\appendix
\section{Standing waves in a resist film on a reflecting substrate}

\subsection{Problem}

A resist film of thickness $d=200\,\mathrm{nm}$ lies on a silicon wafer and is exposed from air with ArF light of vacuum wavelength $\lambda=193\,\mathrm{nm}$. The light is a monochromatic plane wave, incident either normally or at an angle $\theta_0$ with $\sin\theta_0=0.8$. All media are homogeneous, isotropic, linear and nonmagnetic, the interfaces are flat and parallel, and the substrate fills the half-space below the film.

Air has index 1. The resist has an assumed real index $n=1.7$, which does not change during the exposure. The photon energy, $hc/\lambda=6.42\,\mathrm{eV}$, exceeds the direct gap of silicon, 3.35 eV (compiled value, Tiago 2004), and the wafer is represented by an absorbing model substrate with the assumed complex index $N_2=0.9+2.8\,i$. All numerical results are those of this model stack.

\begin{enumerate}
\item[(a)] Derive the intensity in the resist for s and p polarisation, its period in depth, and the heights of its minima above the substrate.
\item[(b)] Find how the upper surface and the film thickness enter.
\item[(c)] For normal incidence, evaluate the period, the heights of the minima, and the extreme intensities relative to the incident one.
\item[(d)] Evaluate the period and the minima at oblique incidence for both polarisations. Find the intensity produced by two coherent s-polarised waves of equal amplitude at $\pm\theta_0$.
\item[(e)] Give the resist an assumed extinction coefficient $\kappa_1=0.02$ and locate the minima again at normal incidence.
\end{enumerate}

\subsection{Conventions}

The height $z$ is measured upward from the substrate, so the resist occupies $0<z<d$. The plane of incidence is the $xz$ plane. The electric field is along $y$ for s polarisation and lies in the $xz$ plane for p polarisation. Fields vary in time as $e^{-i\omega t}$, so an absorbing medium has an index with positive imaginary part. The labels $j=0,1,2$ denote air, resist and substrate, with $N_0=1$ and, in parts (a) to (d), $N_1=n$.

Intensity means $I=|\mathbf E|^2$. By Poynting's theorem, the mean power absorbed per unit volume in a medium of index $N$ is $\tfrac12\omega\varepsilon_0\,\mathrm{Im}(N^2)\,I$. A node is a minimum of $I$ in depth, whether or not $I$ vanishes there.

\subsection{Solution}

\paragraph{(a) Field in the resist.}
Put $k_0=2\pi/\lambda$ and $\sigma=\sin\theta_0$. The boundary conditions hold at every $x$, so all waves share the factor $e^{ik_0\sigma x}$, which is suppressed below. The wave vectors in medium $j$ are $\mathbf k=k_0(\sigma,0,\mp w_j)$, where the upper sign belongs to the downward wave and
\begin{equation}
w_j=\sqrt{N_j^2-\sigma^2},\qquad \mathrm{Re}\,w_j>0,\quad \mathrm{Im}\,w_j\ge 0 .
\label{eq:sw-w}
\end{equation}
With this choice of root the downward wave decays into the substrate. In the resist, Snell's law $n\sin\theta=\sigma$ defines the internal angle $\theta$. Hence $w_1=n\cos\theta$, and the vertical wave number is
\begin{equation}
q=k_0w_1=\frac{2\pi n\cos\theta}{\lambda}.
\label{eq:sw-q}
\end{equation}

For each plane wave, Faraday's law reads $Z_0\mathbf H=\mathbf k\times\mathbf E/k_0$, with $Z_0=\mu_0c$. For s polarisation it gives $Z_0H_x=\pm w_jE_y$. For p polarisation, transversality gives $E_z=\pm(\sigma/w_j)E_x$, and then $-Z_0H_y=\pm(N_j^2/w_j)E_x$. Define the tangential pair $(F,G)$ as $(E_y,Z_0H_x)$ for s and as $(E_x,-Z_0H_y)$ for p. In both cases $G=\pm Y_jF$, with the dimensionless admittance
\begin{equation}
Y_j=w_j\quad(\mathrm{s}),\qquad Y_j=\frac{N_j^2}{w_j}\quad(\mathrm{p}).
\label{eq:sw-Y}
\end{equation}

The field in the resist is the sum of a downward and an upward wave,
\begin{equation}
F(z)=a\left(e^{-iqz}+r\,e^{iqz}\right),\qquad
G(z)=Y_1a\left(e^{-iqz}-r\,e^{iqz}\right).
\label{eq:sw-FG}
\end{equation}
Here $r$ is the ratio of the upward to the downward tangential electric field at $z=0$. With this definition the two polarisations have the same $r$ at normal incidence. The substrate carries a single downward wave, for which $G=Y_2F$. Continuity of $F$ and $G$ at $z=0$ therefore requires $Y_1(1-r)=Y_2(1+r)$, or
\begin{equation}
r=\frac{Y_1-Y_2}{Y_1+Y_2}=\rho\,e^{i\varphi},\qquad \rho=|r|,\quad -\pi<\varphi\le\pi .
\label{eq:sw-r}
\end{equation}

Let $A$ be the amplitude of the full electric field of the downward wave. For s polarisation $a=A$ and $E_y=F$. For p polarisation $a=A\cos\theta$, and the two components are
\begin{equation}
E_x=A\cos\theta\left(e^{-iqz}+r\,e^{iqz}\right),\qquad
E_z=A\sin\theta\left(e^{-iqz}-r\,e^{iqz}\right).
\label{eq:sw-p}
\end{equation}
The brackets have the squared moduli $1+\rho^2\pm2\rho\cos(2qz+\varphi)$. The interference terms of $E_x$ and $E_z$ thus have opposite signs and combine with the weight $\cos^2\theta-\sin^2\theta$. Both polarisations are described by
\begin{equation}
I(z)=|A|^2\left[1+\rho^2+2\rho\,C\cos(2qz+\varphi)\right],
\label{eq:sw-I}
\end{equation}
with $C=1$ for s and $C=\cos2\theta$ for p.

If $\rho C\ne0$, the maxima repeat whenever $2qz$ increases by $2\pi$, and so do the minima. The period in depth is
\begin{equation}
\Lambda=\frac{\pi}{q}=\frac{\lambda}{2n\cos\theta},
\label{eq:sw-period}
\end{equation}
independent of the polarisation and of the substrate. For $C>0$ the nodes lie where $2qz+\varphi$ is an odd multiple of $\pi$:
\begin{equation}
z_1=\frac{\pi-\varphi}{2\pi}\,\Lambda,\qquad z_m=z_1+(m-1)\Lambda,\quad m=1,2,\dots,
\label{eq:sw-nodes}
\end{equation}
as long as $z_m<d$. The range chosen for $\varphi$ gives $0\le z_1<\Lambda$, so $z_1$ is the lowest node. The reflection phase fixes its height as a fraction of the period: $\varphi=\pi$ puts it on the interface, and $\varphi=0$ puts it at $\Lambda/2$. The maxima lie midway between the nodes. The modulus $\rho$ enters the contrast,
\begin{equation}
V=\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}}=\frac{2\rho\,|C|}{1+\rho^2}.
\label{eq:sw-V}
\end{equation}

For p polarisation the modulation vanishes at $\theta=\pi/4$, and at larger angles maxima and minima exchange places. Incidence from air implies $\sin\theta<1/n$, so in the present resist $\cos2\theta>1-2/n^2=0.308$. Equation~\eqref{eq:sw-nodes} therefore applies to both polarisations at every angle of incidence.

To find the quadrant of $\varphi$, multiply the numerator and denominator of Eq.~\eqref{eq:sw-r} by $Y_1+Y_2^*$. For real $Y_1$ this gives
\begin{equation}
r=\frac{Y_1^2-|Y_2|^2-2iY_1\,\mathrm{Im}\,Y_2}{|Y_1+Y_2|^2}.
\label{eq:sw-rparts}
\end{equation}
When $\mathrm{Im}\,Y_2>0$, as in every case below, $r$ has a negative imaginary part and
\begin{equation}
\varphi=-\arccos\frac{\mathrm{Re}\,r}{\rho},\qquad -\pi<\varphi<0 .
\label{eq:sw-phase}
\end{equation}
It follows that $\Lambda/2<z_1<\Lambda$. The first extremum above the substrate is then a maximum, at $z_1-\Lambda/2$.

\paragraph{(b) Upper surface and thickness.}
Just above the resist, $F=F_{\mathrm{in}}+F_{\mathrm{out}}$ and $G=Y_0(F_{\mathrm{in}}-F_{\mathrm{out}})$, where $F_{\mathrm{in}}$ and $F_{\mathrm{out}}$ belong to the incident and the reflected wave. Continuity at $z=d$ and elimination of $F_{\mathrm{out}}$ give $2Y_0F_{\mathrm{in}}=Y_0F(d)+G(d)$. Inserting Eq.~\eqref{eq:sw-FG} and solving for $a$ yields
\begin{equation}
a=\frac{(1+r_{01})\,e^{iqd}}{1+r_{01}\,r\,e^{2iqd}}\,F_{\mathrm{in}},\qquad
r_{01}=\frac{Y_0-Y_1}{Y_0+Y_1}.
\label{eq:sw-a}
\end{equation}
This field satisfies the conditions at both interfaces and so includes all multiple reflections. Since $r_{01}$ is real,
\begin{equation}
\left|\frac{a}{F_{\mathrm{in}}}\right|^2=
\frac{(1+r_{01})^2}{1+r_{01}^2\rho^2+2r_{01}\rho\cos(2qd+\varphi)} .
\label{eq:sw-swing}
\end{equation}
The thickness and the admittance of air appear in $a$ but in neither $q$ nor $r$. A change of thickness therefore multiplies the whole pattern by a common factor, itself periodic in $d$ with period $\Lambda$, and leaves the nodes at the same heights above the substrate.

\paragraph{(c) Normal incidence.}
Here $\theta=0$, $Y_1=n$, $Y_2=N_2$ and $C=1$. Equation~\eqref{eq:sw-period} gives
\begin{equation}
\Lambda=\frac{193\,\mathrm{nm}}{2\times1.7}=56.76\,\mathrm{nm}.
\end{equation}
From Eqs.~\eqref{eq:sw-rparts} and \eqref{eq:sw-phase},
\begin{equation}
r=\frac{-5.76-9.52\,i}{14.6},\qquad \rho=0.762,\qquad \varphi=-2.115\,\mathrm{rad}.
\end{equation}
The lowest node is at
\begin{equation}
z_1=\frac{\pi+2.115}{2\pi}\times56.76\,\mathrm{nm}=47.5\,\mathrm{nm}.
\end{equation}
The next two are at 104.3 nm and 161.0 nm. A fourth would lie above the upper surface, so the film contains three nodes. The first maximum is at 19.1 nm. A perfect mirror, with $r=-1$, would give nodes at $0,\Lambda,2\Lambda,\dots$; the three nodes of the model lie $\Lambda-z_1=9.3\,\mathrm{nm}$ below $\Lambda$, $2\Lambda$ and $3\Lambda$.

For the intensities, $r_{01}=(1-n)/(1+n)=-0.259$ and $q=0.05534\,\mathrm{nm}^{-1}$, so that $2qd+\varphi=20.02\,\mathrm{rad}$. With the incident intensity $I_{\mathrm{in}}=|F_{\mathrm{in}}|^2$, Eq.~\eqref{eq:sw-swing} gives $|A|^2=0.619\,I_{\mathrm{in}}$. Then
\begin{equation}
\begin{aligned}
I_{\max}&=|A|^2(1+\rho)^2=1.92\,I_{\mathrm{in}},\\
I_{\min}&=|A|^2(1-\rho)^2=0.0350\,I_{\mathrm{in}}.
\end{aligned}
\end{equation}
The intensity at a maximum is 54.9 times that at a node, and the contrast is $V=0.964$.

\paragraph{(d) Oblique incidence.}
Snell's law gives $\sin\theta=0.8/1.7=0.4706$, so $\theta=28.1^\circ$ and $w_1=n\cos\theta=1.50$. The period is
\begin{equation}
\Lambda=\frac{193\,\mathrm{nm}}{2\times1.50}=64.33\,\mathrm{nm},
\end{equation}
longer than at normal incidence by the factor $1/\cos\theta=1.133$. In the substrate, Eq.~\eqref{eq:sw-w} gives $w_2=0.868+2.902\,i$. The admittances follow from Eq.~\eqref{eq:sw-Y}, the reflection coefficients from Eqs.~\eqref{eq:sw-r} and \eqref{eq:sw-phase}, and the nodes and contrasts from Eqs.~\eqref{eq:sw-nodes} and \eqref{eq:sw-V}. Table~\ref{tab:sw-cases} collects the results. In each case the film contains three nodes.

\begin{table}[ht]
\centering
\caption{Standing waves in the transparent model resist. The oblique cases have $\sin\theta_0=0.8$.}
\label{tab:sw-cases}
\begin{tabular}{lccc}
\hline
 & normal & oblique, s & oblique, p\\
\hline
$Y_1$ & $1.700$ & $1.500$ & $1.927$\\
$\mathrm{Re}\,Y_2$ & $0.900$ & $0.868$ & $0.929$\\
$\mathrm{Im}\,Y_2$ & $2.800$ & $2.902$ & $2.700$\\
$\rho$ & $0.762$ & $0.793$ & $0.732$\\
$\varphi$ (rad) & $-2.115$ & $-2.243$ & $-1.974$\\
$C$ & $1$ & $1$ & $0.557$\\
$\Lambda$ (nm) & $56.76$ & $64.33$ & $64.33$\\
$z_1$ (nm) & $47.5$ & $55.1$ & $52.4$\\
$z_2$ (nm) & $104.3$ & $119.5$ & $116.7$\\
$z_3$ (nm) & $161.0$ & $183.8$ & $181.0$\\
$V$ & $0.964$ & $0.974$ & $0.531$\\
\hline
\end{tabular}
\end{table}

The two polarisations share the period but differ in reflection phase. Each p node therefore lies below the corresponding s node by
\begin{equation}
\frac{\varphi_{\mathrm p}-\varphi_{\mathrm s}}{2\pi}\,\Lambda=2.75\,\mathrm{nm}.
\end{equation}
The p contrast is the lower one: $\rho$ is smaller, and by Eq.~\eqref{eq:sw-p} the maxima of $|E_z|^2$ fall on the minima of $|E_x|^2$.

How much do the angle of incidence and the polarisation change the standing wave? The figure shows $I(z)/|A|^2$ from Eq.~\eqref{eq:sw-I} over about one period above the substrate, for the transparent resist with $n=1.7$, at normal incidence and at $\sin\theta_0=0.8$. Oblique incidence raises the lowest node from 47.5 nm to 55.1 nm for s and 52.4 nm for p polarisation; the s node stays nearly dark, while the p node retains an intensity of $0.72\,|A|^2$.

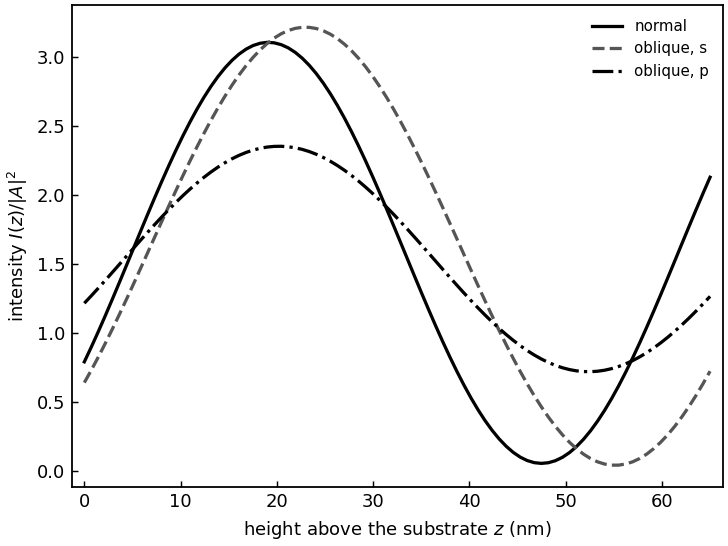

For the pair of s-polarised waves at $\pm\theta_0$, the quantities $q$, $r$ and $A$ are the same for both waves, because they depend on $\sigma$ through $\sigma^2$. Choose the origin of $x$ where the waves are in phase. Their lateral factors add to $2\cos(k_0\sigma x)$, and
\begin{equation}
I(x,z)=4|A|^2\cos^2(k_0\sigma x)\left[1+\rho^2+2\rho\cos(2qz+\varphi)\right].
\end{equation}
This is a line pattern of pitch $\lambda/(2\sigma)=120.6\,\mathrm{nm}$. Since the intensity factorises, every bright line has its nodes at the heights listed for the single oblique s wave.

\paragraph{(e) Absorbing resist.}
At normal incidence with $N_1=n+i\kappa_1$, Eqs.~\eqref{eq:sw-FG} and \eqref{eq:sw-r} hold with $Y_1=N_1$ and with $q$ replaced by $q+i\alpha/2$. Here $q=k_0n$ as before, and $\alpha=4\pi\kappa_1/\lambda$ is the absorption coefficient, with $1/\alpha=768\,\mathrm{nm}$. The reflection coefficient now has $\rho=0.754$ and $\varphi=-2.117\,\mathrm{rad}$. With $A$ the downward amplitude at $z=0$, the intensity is
\begin{equation}
I(z)=|A|^2\left[e^{\alpha z}+\rho^2e^{-\alpha z}+2\rho\cos(2qz+\varphi)\right].
\label{eq:sw-Iabs}
\end{equation}
The interference term keeps the period $\Lambda$ and has a constant amplitude, because the exponential factors of the two waves cancel in their product. It is superposed on a background that rises with height.

Let $\bar z_m$ be the heights given by Eq.~\eqref{eq:sw-nodes} with the new phase, and write $z=\bar z_m+\delta$. Then $\sin(2qz+\varphi)=-\sin2q\delta$, and with $\alpha/(4q)=\kappa_1/(2n)$ the derivative of Eq.~\eqref{eq:sw-Iabs} becomes
\begin{equation}
\frac{dI}{dz}=4q\rho|A|^2\left[\sin2q\delta+g(z)\right],\qquad
g(z)=\frac{\kappa_1}{2n\rho}\left(e^{\alpha z}-\rho^2e^{-\alpha z}\right).
\end{equation}
The function $g$ increases with $z$, is positive at $z=0$ because $\rho<1$, and reaches $0.0067$ at $z=d$. Thus $0<g<1$ throughout the film. The square bracket is negative at $\delta=-\Lambda/4$, positive at $\delta=0$, and increasing in between. That interval consequently contains one minimum, whose displacement $\delta_m$ solves
\begin{equation}
\sin2q\delta_m=-g(\bar z_m+\delta_m).
\label{eq:sw-shift}
\end{equation}
Table~\ref{tab:sw-abs} gives the numerical roots and the intensities at the nodes.

\begin{table}[ht]
\centering
\caption{Nodes in the absorbing model resist at normal incidence, with $z_m=\bar z_m+\delta_m$.}
\label{tab:sw-abs}
\begin{tabular}{ccccc}
\hline
$m$ & $\bar z_m$ (nm) & $\delta_m$ (nm) & $z_m$ (nm) & $I(z_m)/|A|^2$\\
\hline
1 & $47.504$ & $-0.037$ & $47.467$ & $0.090$\\
2 & $104.269$ & $-0.046$ & $104.223$ & $0.134$\\
3 & $161.034$ & $-0.054$ & $160.979$ & $0.186$\\
\hline
\end{tabular}
\end{table}

Because $g$ increases, the higher nodes are displaced farther downward from $\bar z_m$. The spacings, 56.756 nm and 56.756 nm, are therefore shorter than $\Lambda=56.765\,\mathrm{nm}$. With the change of reflection phase included, the largest displacement of a node from its position in part (c) is 0.040 nm. The relative intensity $I(z_m)/|A|^2$, which is 0.057 at every node of the transparent film, is larger in the absorbing film and grows from 0.090 at the lowest node to 0.186 at the highest.